# Appendix: Heat loss through the faces and the third-order distortion of an edge-cooled reticle

A long free plate of thickness $d$ that absorbs a uniform power $q$ per unit area and gives off all of it at its two long edges acquires, besides a linear magnification, the displacement

$$
u_3(x)=-\frac{(1+\nu)\,\alpha\,q}{6kd}\,x^3 \tag{A1}
$$

across its width. Here $x$ is the distance from the centre line, $\nu$ is Poisson's ratio, $\alpha$ the linear expansion coefficient and $k$ the thermal conductivity. This appendix examines the assumption that the two large faces of the plate exchange no heat. When each face is given a heat-transfer coefficient $h$, the first correction multiplies (A1) by $1-hb^2/(kd)$, where $b$ is the half-width. The sum of all orders replaces this factor by $\operatorname{sech}\sqrt{2hb^2/(kd)}$. For the model of a soda-lime glass mask treated in Section A.7, the first correction is larger than the term it corrects, and the summed form is required.

## A.1 Premises and conventions

The plate occupies $|x|\le b$, and its long axis is $y$. The temperature rise $\theta$ is measured from the temperature $T_0$ at which the plate is undistorted. The displacement $u$ is counted positive along $+x$, with $u=0$ on the centre line and rigid rotation removed. All displacements refer to the mask itself. Tensile stress is positive, and a bar denotes an average over the width.

Equation (A1) rests on six premises.

1. The plate is homogeneous, isotropic and linearly elastic. Young's modulus $E$ and the coefficients $\nu$, $\alpha$ and $k$ do not depend on temperature.
2. The absorbed power $q$ is uniform over the whole plate and constant in time, and the temperature has reached its steady state.
3. The temperature is uniform through the thickness, and the plate stays flat and in plane stress.
4. The plate is long, so that temperature, stress and strain are independent of $y$. It is free, so that the long edges carry no traction and a cross-section carries no net force or moment.
5. The long edges are held at $T_0$ by heat sinks that exert no force.
6. The faces exchange no heat with their surroundings.

Premises 1 to 5 are kept throughout. Premise 6 is replaced by a linear law: the two faces lose the powers $h_1\theta$ and $h_2\theta$ per unit area to surroundings at $T_0$. The total loss is $2h\theta$ with $h=(h_1+h_2)/2$, and premise 6 is the case $h=0$. Surroundings at another temperature are treated in Section A.8.

## A.2 From temperature to displacement

The mechanical step holds for any temperature profile that is even in $x$. With stresses independent of $y$, the equilibrium equations reduce to $d\sigma_{xx}/dx=0$ and $d\sigma_{xy}/dx=0$. Both stresses vanish at the free edges and therefore across the whole width. Hooke's law with thermal expansion then reads

$$
\varepsilon_{xx}=\alpha\theta-\frac{\nu\sigma_{yy}}{E},\qquad
\varepsilon_{yy}=\alpha\theta+\frac{\sigma_{yy}}{E}.
$$

For strains independent of $y$, the compatibility condition is $d^2\varepsilon_{yy}/dx^2=0$, so $\varepsilon_{yy}$ is linear in $x$. Since $\theta$ is even, the condition of zero net moment removes the slope. The condition of zero net force fixes the constant at $\varepsilon_{yy}=\alpha\bar\theta$. Hence

$$
\sigma_{yy}=E\alpha(\bar\theta-\theta),\qquad
\varepsilon_{xx}=(1+\nu)\alpha\theta-\nu\alpha\bar\theta .
$$

A strip warmer than the average is compressed along $y$, and the Poisson effect adds to its expansion along $x$. This is the origin of the factor $1+\nu$. Integration of $\varepsilon_{xx}=du/dx$ gives

$$
u(x)=(1+\nu)\alpha\int_0^x\theta(x')\,dx'-\nu\alpha\bar\theta\,x . \tag{A2}
$$

The edge moves by $u(b)=\alpha\bar\theta b$. The displacement is odd in $x$, and its Taylor series is written $u=Mx+c_3x^3+c_5x^5+\dots$, so that $u_3=c_3x^3$. The magnification error on the centre line is

$$
M=\alpha\left[(1+\nu)\theta(0)-\nu\bar\theta\right]. \tag{A3}
$$

Premise 6 has not been used, so (A2) and (A3) remain valid when it is dropped.

## A.3 Where the assumption enters

By Fourier's law, the heat flowing along $x$ per unit length of plate is $-kd\,\theta'$, where the prime denotes $d/dx$. In the steady state, the increase of this flow across a strip equals the power absorbed in the strip less the power lost through its faces:

$$
kd\,\theta''=-(q-2h\theta),\qquad \theta(\pm b)=0. \tag{A4}
$$

Three differentiations of (A2) give $u'''=(1+\nu)\alpha\theta''$. Combined with (A4), this becomes

$$
u'''(x)=-\frac{(1+\nu)\alpha}{kd}\left[q-2h\,\theta(x)\right]. \tag{A5}
$$

The third derivative of the displacement is thus proportional to the local net heat input. Premise 6 enters at this point: it replaces $q-2h\theta(x)$ by the constant $q$. A constant third derivative makes $u$ a cubic polynomial and makes its cubic coefficient independent of the width of the plate.

For $h=0$, the solution of (A4) is $\theta=q(b^2-x^2)/(2kd)$, with mean $\bar\theta=qb^2/(3kd)$. Equation (A2) then gives

$$
u(x)=\frac{(3+\nu)\,\alpha qb^2}{6kd}\,x-\frac{(1+\nu)\,\alpha q}{6kd}\,x^3 , \tag{A6}
$$

which contains (A1). Its cubic coefficient is denoted $c_3^{(0)}$ below. For general $h$, evaluating (A5) on the centre line, where $u'''=6c_3$, gives

$$
\frac{c_3}{c_3^{(0)}}=1-\frac{2h\,\theta(0)}{q}. \tag{A7}
$$

The cubic term is reduced by the fraction of the absorbed power that leaves through the faces on the centre line.

## A.4 The first correction

Introduce the scaled position $\xi=x/b$, the temperature scale $\theta_*=qb^2/(kd)$ and the profile $f(\xi)=\theta/\theta_*$. Equation (A4) becomes

$$
\frac{d^2f}{d\xi^2}-\beta^2f=-1,\qquad f(\pm1)=0, \tag{A8}
$$

with

$$
\beta^2=\frac{2hb^2}{kd}=\frac{b^2}{\ell^2},\qquad \ell=\sqrt{\frac{kd}{2h}} .
$$

The single parameter $\beta^2$ is the ratio of two thermal conductances per unit length: $2hb$ through the faces of half the plate, and $kd/b$ along the plate to the edge. It equals the Biot number $hd/k$ multiplied by $2(b/d)^2$. A small Biot number therefore does not imply a small $\beta^2$ in a plate that is much wider than it is thick.

Expand the profile as $f=f_0+\beta^2f_1+\dots$ and collect powers of $\beta^2$. The zeroth order is $f_0=(1-\xi^2)/2$. The first order obeys $d^2f_1/d\xi^2=f_0$ with $f_1(\pm1)=0$, so the face loss evaluated at the uncorrected temperature acts as a distributed heat sink. Two integrations give

$$
f_1=-\frac{5-6\xi^2+\xi^4}{24},\qquad f_1(0)=-\frac{5}{24},\qquad \bar f_1=-\frac{2}{15}. \tag{A9}
$$

Because (A2) is linear in the temperature, the change of the displacement follows by inserting $\theta_*\beta^2f_1$:

$$
\delta u=\alpha\theta_*b\,\beta^2\left[-\frac{25+9\nu}{120}\,\xi+\frac{1+\nu}{12}\,\xi^3-\frac{1+\nu}{120}\,\xi^5\right]. \tag{A10}
$$

The first term lowers the magnification. The second has the sign opposite to (A1) and is the correction sought. To first order in $h$,

$$
u_3=-\frac{(1+\nu)\,\alpha q}{6kd}\left(1-\frac{hb^2}{kd}\right)x^3 . \tag{A11}
$$

The same result follows from (A7) with the uncorrected centre temperature $\theta(0)=\theta_*/2$. The relative correction, $-\beta^2/2=-hb^2/(kd)$, contains neither $q$ nor $\alpha$ nor $\nu$. Lowering the exposure power therefore reduces the distortion but leaves the relative error of (A1) unchanged.

The third term of (A10) is of an order in $x$ that is absent from (A6):

$$
u_5=-\frac{(1+\nu)\,\alpha qh}{60\,k^2d^2}\,x^5 . \tag{A12}
$$

With insulated faces, a correction model containing linear and cubic terms removes the whole displacement across the width. With face losses it leaves a residual that begins at first order in $h$.

## A.5 All orders, and the range of the first correction

Equation (A8) has constant coefficients, and its solution and the mean of that solution are

$$
f=\frac{1}{\beta^2}\left(1-\frac{\cosh\beta\xi}{\cosh\beta}\right),\qquad
\bar f=\frac{1}{\beta^2}\left(1-\frac{\tanh\beta}{\beta}\right). \tag{A13}
$$

The share of the absorbed power that reaches the edges is

$$
\Phi=-\frac{kd\,\theta'(b)}{qb}=\frac{\tanh\beta}{\beta}.
$$

The faces remove the share $\beta^2\bar f=1-\Phi$, which completes the energy balance. Inserting (A13) into (A2) gives

$$
u=\alpha\theta_*b\left[\frac{1+\nu}{\beta^2}\left(\xi-\frac{\sinh\beta\xi}{\beta\cosh\beta}\right)-\nu\bar f\,\xi\right]. \tag{A14}
$$

The hyperbolic sine carries all the nonlinear terms. Its cubic term yields

$$
u_3=-\frac{(1+\nu)\,\alpha q}{6kd}\,\frac{x^3}{\cosh\beta}. \tag{A15}
$$

Equations (A13) to (A15) hold for every $h>0$ under premises 1 to 5 and the linear loss law. The expansion $\operatorname{sech}\beta=1-\beta^2/2+5\beta^4/24-\dots$ recovers (A11).

The error of the first correction can be bounded. The profile (A13) is non-negative, so the difference $f_0-f$ has the second derivative $-\beta^2f\le0$. This difference is concave and vanishes at both edges, and hence $f\le f_0$. The remainder $f-f_0-\beta^2f_1$ has the second derivative $\beta^2(f-f_0)\le0$ and also vanishes at both edges, so it is non-negative as well. On the centre line these two inequalities read $1/2-5\beta^2/24\le f(0)\le1/2$. With (A7) in the form $\operatorname{sech}\beta=1-\beta^2f(0)$, they give

$$
1-\frac{\beta^2}{2}\;\le\;\frac{c_3}{c_3^{(0)}}\;\le\;1-\frac{\beta^2}{2}+\frac{5\beta^4}{24}. \tag{A16}
$$

The first correction thus overstates the reduction of the cubic term, by at most $5\beta^4/24$ of the uncorrected value. For $\beta^2>2$ it predicts a reversal of sign, whereas (A15) keeps the sign of (A1) for all $\beta$.

Adding further orders helps within a finite range. As a function of the complex variable $\beta^2$, the factor $\operatorname{sech}\beta$ has its nearest pole at $\beta^2=-\pi^2/4$. Its power series therefore converges for $\beta^2<\pi^2/4$, that is, for

$$
h<h_c=\frac{\pi^2kd}{8b^2}, \tag{A17}
$$

and diverges for $h>h_c$.

## A.6 The cubic coefficient of an overlay fit

Once $u$ is no longer a cubic polynomial, its Taylor coefficient $c_3$ differs from the coefficient of a cubic fitted over a finite field. Let the overlay model be fitted by least squares, with uniform weight, over $|x|\le a$ with $a\le b$. The heated region remains the whole plate. Put $s=x/a$ and expand $u$ in Legendre polynomials, with amplitudes

$$
A_n=\frac{2n+1}{2}\int_{-1}^{1}u(as)\,P_n(s)\,ds .
$$

The even amplitudes vanish. By orthogonality, the best linear fit is $A_1P_1$ and the best cubic fit is $A_1P_1+A_3P_3$, where $P_1=s$ and $P_3=(5s^3-3s)/2$. The amplitude $A_3$ is the value at the field edge of the cubic component that no change of magnification removes. The fitted coefficient of $x^3$ is $K_3=5A_3/(2a^3)$.

Rodrigues' formula gives $P_3=\tfrac{1}{48}\,d^3(s^2-1)^3/ds^3$. Three integrations by parts, in which the boundary terms vanish, lead to

$$
K_3=\frac{35}{32}\int_{-1}^{1}(1-s^2)^3\,\frac{u'''(as)}{6}\,ds .
$$

The weight $\tfrac{35}{32}(1-s^2)^3$ integrates to one, so $K_3$ is a weighted mean of $u'''/6$ over the field. From (A5) and (A13), $u'''/6=c_3^{(0)}\cosh(x/\ell)/\cosh\beta$. With $z=a/\ell=\beta a/b$, the integral gives

$$
G\equiv\frac{K_3}{c_3^{(0)}}=\frac{105\left[(z^3+15z)\cosh z-(6z^2+15)\sinh z\right]}{z^7\cosh\beta}. \tag{A18}
$$

The averaged quantity lies between $\operatorname{sech}\beta$ on the centre line and one at the plate edge, so $\operatorname{sech}\beta<G<1$ for $h>0$. Face losses reduce the fitted coefficient less than they reduce the Taylor coefficient. The weighted mean of $s^2$ is $1/9$, and the first correction to the fitted coefficient is therefore

$$
G=1-\left(\frac12-\frac{a^2}{18b^2}\right)\beta^2+O(\beta^4). \tag{A19}
$$

For a fit over the full width this is $1-4\beta^2/9$. At large $\beta$ the two coefficients separate: the Taylor factor falls as $2e^{-\beta}$, while the full-width $G$ falls as $105/\beta^4$. The slower decay arises because $u'''$ keeps its insulated value at the edges, where $\theta=0$, and decays inward over the length $\ell$.

For $a=b$, the residual at the edge after the linear fit follows from (A14) as

$$
R_1=u(b)-A_1=-(1+\nu)\,\alpha\theta_*b\,\frac{(\beta^2+3)\tanh\beta-3\beta}{\beta^5}. \tag{A20}
$$

The residual there after the cubic fit is $R_3=R_1-A_3$. As $\beta\to0$, both $R_1$ and $A_3$ tend to $-(1+\nu)\alpha\theta_*b/15$, and $R_3$ vanishes.

## A.7 Size of the correction for a model soda-lime mask

The soda-lime glass mask is represented by a long model plate of thickness 3 mm and half-width 60 mm, with its edges and surroundings at 295 K. Its assumed parameters are a conductivity $k$ of 1 W/(m K), an expansion coefficient $\alpha$ of 9 × 10⁻⁶ per kelvin and a Poisson's ratio of 0.2. The assumed heat-transfer coefficient $h$ is 5 W/(m² K) per face. The plate receives a steady i-line irradiance of 100 W/m² and absorbs an assumed fraction 0.3 of it, so that $q$ is 30 W/m². All results in this section are those of the model with these parameters.

The Biot number $hd/k$ is 0.015, but the decay length $\ell$ is 17.3 mm, shorter than the half-width. The parameter $\beta$ is 3.46, and $\beta^2$ is 12. The edges receive the share 0.288 of the absorbed power, so most of the heat leaves through the faces.

At $x=b$, the uncorrected cubic term (A1) is −3888 nm. The first correction in (A11) adds 23328 nm, which is 6.0 times the magnitude of the term it corrects. The limit of convergence $h_c$ is 1.03 W/(m² K), below the assumed $h$, so the series in $h$ diverges for this plate. The summed form (A15) gives −243 nm. Equation (A1) overstates the Taylor coefficient by a factor of 16.0 and the coefficient fitted over the full width by a factor of 8.51.

The following table compares the two thermal models, with the fits taken over the full width.

| Quantity | Insulated faces | With face losses |
|---|---|---|
| Centre temperature rise $\theta(0)$ (K) | 18 | 2.81 |
| Mean temperature rise $\bar\theta$ (K) | 12 | 2.14 |
| Magnification error $M$ | 1.73 × 10⁻⁴ | 2.65 × 10⁻⁵ |
| Edge displacement $u(b)$ (nm) | 6480 | 1150 |
| Cubic Taylor term $u_3(b)$ (nm) | −3888 | −243 |
| Cubic fit amplitude $A_3$ (nm) | −1560 | −183 |
| Edge residual after linear fit, $R_1$ (nm) | −1560 | −214 |
| Edge residual after cubic fit, $R_3$ (nm) | 0 | −31.3 |

Face losses lower the magnitude of every entry but the last. The cubic fit now leaves the fraction 0.15 of the edge residual of the linear fit. The fitted coefficient also depends on the field: $G$ is 0.118 over the full width, 0.0835 for a field of half-width 40 mm, and tends to 0.0625 as the field shrinks to the centre line.

Radiation by itself takes the model plate beyond the range of the series. By the Stefan–Boltzmann law, a grey face of emissivity $\eta$ in black surroundings loses $\eta\sigma_{\mathrm{SB}}(T^4-T_0^4)$ per unit area, where $T=T_0+\theta$. To first order in $\theta$, this is the linear law with $h=4\eta\sigma_{\mathrm{SB}}T_0^3$. An assumed emissivity of 0.5, averaged over the two faces, gives 2.91 W/(m² K), which exceeds $h_c$.

The plot below shows the factors $\operatorname{sech}\beta$ and $G$ (full width) against $h$ for the model plate, with $d$ = 3 mm, $b$ = 60 mm and $k$ = 1 W/(m K), together with the first-order factor $1-\beta^2/2$, drawn as zero where it is negative. The first-order factor follows $\operatorname{sech}\beta$ at small $h$ but reaches zero at 0.83 W/(m² K), before the limit of convergence $h_c$. The two summed factors stay positive, with $G$ the larger, and both are far below one for radiation alone and at the assumed $h$.

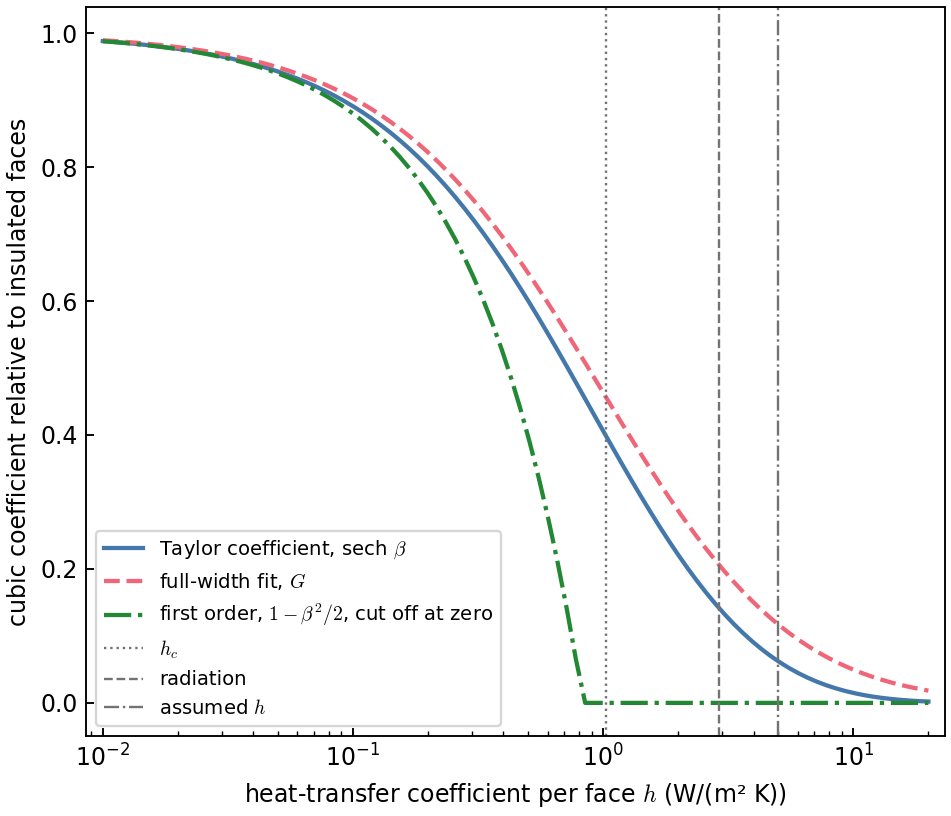

The next table lists the reduction factors for two smaller assumed values of $h$, for radiation alone and for the value used above. The first two rows lie inside the range (A17), and the last two lie outside it.

| $h$ (W/(m² K)) | $\beta^2$ | First order, $1-\beta^2/2$ | Summed, $\operatorname{sech}\beta$ | Full-width fit, $G$ | Edge share, $\Phi$ |
|---|---|---|---|---|---|
| 0.1 | 0.240 | 0.880 | 0.891 | 0.903 | 0.927 |
| 0.5 | 1.20 | 0.400 | 0.602 | 0.643 | 0.729 |
| 2.91 | 6.99 | −2.49 | 0.142 | 0.206 | 0.374 |
| 5 | 12 | −5 | 0.0625 | 0.118 | 0.288 |

Equation (A15) also gives the condition for (A1) to meet a stated tolerance. The cubic Taylor term retains at least the fraction 0.9 of its insulated value if $\beta$ does not exceed 0.467. At the given width, this requires $h$ to be at most 0.091 W/(m² K). At the assumed $h$, it requires a half-width of at most 8.1 mm.

## A.8 Surroundings at a different temperature

With insulated faces, the temperature of the surroundings does not appear in the distortion. Once premise 6 is dropped, it does. Let the surroundings be at $T_0+\theta_a$ while the edges stay at $T_0$. The face loss becomes $2h(\theta-\theta_a)$, and the heat balance is

$$
kd\,\theta''=-\left[(q+2h\theta_a)-2h\theta\right].
$$

This is (A4) with $q$ replaced by $q+2h\theta_a$. The parameter $\beta$ and the factors $\operatorname{sech}\beta$ and $G$ are unchanged, and the cubic term is

$$
u_3=-\frac{(1+\nu)\,\alpha\,(q+2h\theta_a)}{6kd\cosh\beta}\,x^3 . \tag{A21}
$$

A temperature difference between the surroundings and the edge sinks therefore produces a cubic distortion even without exposure. In the model mask, each kelvin of $\theta_a$ is equivalent to an absorbed power of 10 W/m² and changes the full-width amplitude $A_3$ by −60.9 nm. For $\theta_a=-q/(2h)$, which is −3.0 K in the model, the faces remove the absorbed power where it is deposited. The solution of the heat balance is then $\theta=0$ across the whole width, and the magnification error and the cubic term vanish together.